# Does the flat-band voltage know the stack drop?

I want the lifetime ratio between positive and negative gate stress on an n-channel stack with an aluminium-doped TiN gate. The assumption I am checking is that the dielectric stack holds no charge.

## Conventions and the plain result

Source, drain and p-type body are grounded, and the gate is an equipotential metal at $V_G$. The surface potential $\psi_s$ is measured from the neutral body and is positive when the bands bend down. The stack drop $V_{\rm stack}$ is the potential of the gate face minus that of the semiconductor surface. With $W$ the gate work function minus the semiconductor work function, divided by the elementary charge $q$, the voltage loop reads

$$V_G = W + \psi_s + V_{\rm stack}.$$

For the lifetime I take $t = C\,|V_{\rm stack}|^{-m}$, with the same $C$ and $m$ in both polarities. The gate magnitudes are equal, $V_G=\pm V$ with $V>|V_{fb}|$, so $\psi_s=+s_+$ under positive stress and $\psi_s=-s_-$ under negative stress.

If the stack is free of charge, flat bands mean $\psi_s=0$ and $V_{\rm stack}=0$, hence $V_{fb}=W$. **This is where the assumption enters:** it lets me put the flat-band voltage in place of $W$. Define

$$A_+ = V - V_{fb} - s_+,\qquad A_- = V + V_{fb} - s_-,$$

both positive. They are then the magnitudes of the two stack drops, and

$$R_0=\frac{t_+}{t_-}=\left(\frac{A_-}{A_+}\right)^m=\left(\frac{V+V_{fb}-s_-}{V-V_{fb}-s_+}\right)^m .$$

## Dropping the assumption

I now put a fixed sheet charge $\sigma$ per area at the interface between the interlayer (capacitance per area $C_i$, on the semiconductor side) and the high-k layer ($C_h$, on the gate side). It keeps its value during the flat-band reading and both stresses. I leave $C$ and $m$ in the lifetime law unchanged.

Let $Q_s$ be the semiconductor charge per area. By Gauss's law the displacement towards the gate is $Q_s$ in the interlayer and $Q_s+\sigma$ in the high-k layer. Therefore

$$V_{\rm stack}=-\frac{Q_s}{C_i}-\frac{Q_s+\sigma}{C_h}
=-\frac{Q_s}{C_s}-\delta,$$

$$\frac1{C_s}=\frac1{C_i}+\frac1{C_h},\qquad \delta=\frac{\sigma}{C_h}.$$

At flat band $Q_s=0$, but the stack drop is $-\delta$, not zero. So $V_{fb}=W-\delta$, and the loop becomes

$$V_{\rm stack}=V_G-V_{fb}-\psi_s-\delta .$$

Do $s_+$ and $s_-$ also move? Combining the last results gives

$$V_G-V_{fb}-\psi_s=-\frac{Q_s(\psi_s)}{C_s}.$$

There is no $\sigma$ in this equation once $V_{fb}$ is held at its measured value. For an equilibrium semiconductor whose $Q_s$ falls monotonically with $\psi_s$, it has one root. Both band bendings therefore stay put, and $\delta$ is the whole change.

The drop is $A_+-\delta$ under positive stress and $-(A_-+\delta)$ under negative stress. For $-A_-<\delta<A_+$,

$$R=\left(\frac{A_-+\delta}{A_+-\delta}\right)^m .$$

One magnitude grows while the other shrinks, so the two errors add in the ratio. Expanding the logarithm,

$$\ln\frac{R}{R_0}=m\delta\left(\frac1{A_+}+\frac1{A_-}\right)
+\frac{m\delta^2}{2}\left(\frac1{A_+^2}-\frac1{A_-^2}\right)+O(\delta^3).$$

The first term is the correction I was after. A positive sheet raises $t_+/t_-$ above the value inferred from $V_{fb}$, and a negative sheet lowers it.

## Size in a model of this stack

I set the stress magnitude to 2.5 V and the flat-band reading to −0.6 V. These are exercise values for a model stack. I further assume $s_+$ = 0.95 V, $s_-$ = 0.15 V and $m$ = 40. The assumed high-k layer has relative permittivity 20 and thickness 2 nm, and the assumed sheet is positive, with 10¹² elementary charges per cm$^2$.

The pieces are:

- $A_+$ = 2.15 V and $A_-$ = 1.75 V
- $C_h$ = 0.0885 F/m$^2$
- $\delta$ = 18.1 mV

The charge-free formula gives $R_0$ = 2.65 × 10⁻⁴. With the sheet included, $R$ = 5.62 × 10⁻⁴. Positive stress still has the shorter lifetime, but the ratio has changed by a factor of 2.12.

The first-order term in the logarithm is 0.750, and the second-order term is −7.22 × 10⁻⁴. The shift in voltage is small beside either drop; the exponent $m$ turns it into a visible change in lifetime.

I repeat the calculation for other sheets at the same flat-band reading:

| Sheet density $\sigma/q$ (cm$^{-2}$) | $\delta$ (mV) | $R/R_0$, first order in the logarithm | $R/R_0$, full |
|---|---|---|---|
| −1.00 × 10¹² | −18.1 | 0.472 | 0.472 |
| 10¹² | 18.1 | 2.12 | 2.12 |
| 3.00 × 10¹² | 54.3 | 9.50 | 9.44 |

How much charge doubles the ratio? Setting $R=2R_0$ and writing $g=2^{1/m}$, I get

$$\delta_2=\frac{A_+A_-(g-1)}{A_++gA_-}.$$

Here that is 16.7 mV, or a sheet of 9.25 × 10¹¹ cm$^{-2}$.

Sheet density $\sigma/q$ is varied here, and the full $R/R_0$ is plotted on a logarithmic scale, with $V$ = 2.5 V, $V_{fb}$ = −0.6 V, $m$ = 40, a high-k thickness of 2 nm and the other model values held fixed. The curve is almost straight, so the ratio changes nearly exponentially with the charge: it passes through 1 for an empty interface and reaches 2 at the marked density.

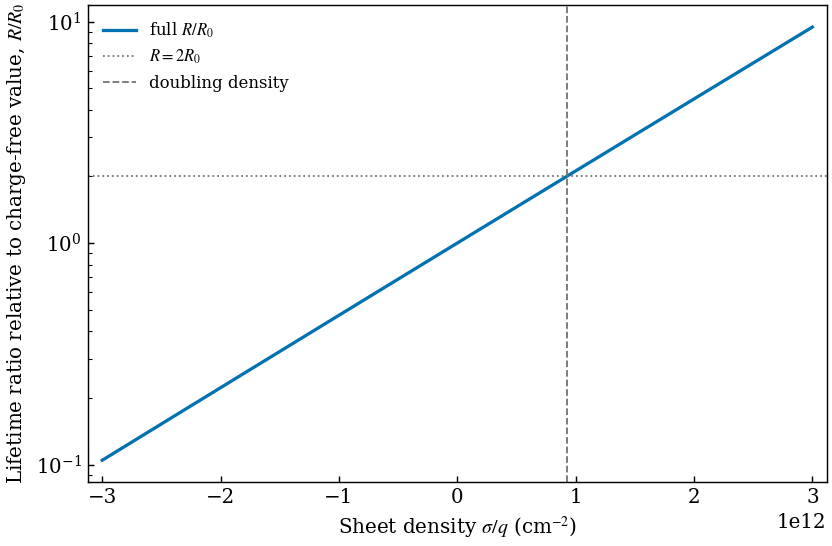

## What I should measure

A single flat-band reading cannot separate $W$ from $\delta$, because it fixes only their difference. Two high-k thicknesses can, provided $W$, $\sigma$ and the high-k permittivity $\varepsilon_h$ are the same in both stacks. Since $C_h=\varepsilon_h/t_h$,

$$V_{fb}(t_h)=W-\frac{\sigma t_h}{\varepsilon_h},\qquad
\delta(t_1)=t_1\,\frac{V_{fb}(t_1)-V_{fb}(t_2)}{t_2-t_1}.$$

For an assumed second thickness of 3 nm, the model flat-band voltage shifts by −9.05 mV. That is the signal I need to resolve. With $W=V_{fb}+\delta$ in hand, the corrected ratio is

$$R=\left(\frac{V+W-s_-}{V-W-s_+}\right)^m .$$

One more check on what the correction means. The interlayer drop alone is

$$V_i=-\frac{Q_s}{C_i}=\frac{C_s}{C_i}\,(V_G-V_{fb}-\psi_s),$$

which contains no separate $\delta$. If I replace the lifetime premise by $t=B|V_i|^{-m}$, with the same $B$ in both polarities, the ratio returns to $R_0$ for any $\sigma$ at this interface. So the correction belongs to the premise that the *total* stack drop sets the lifetime. Under that premise I use $W$ in the ratio; under the interlayer premise I use the measured $V_{fb}$.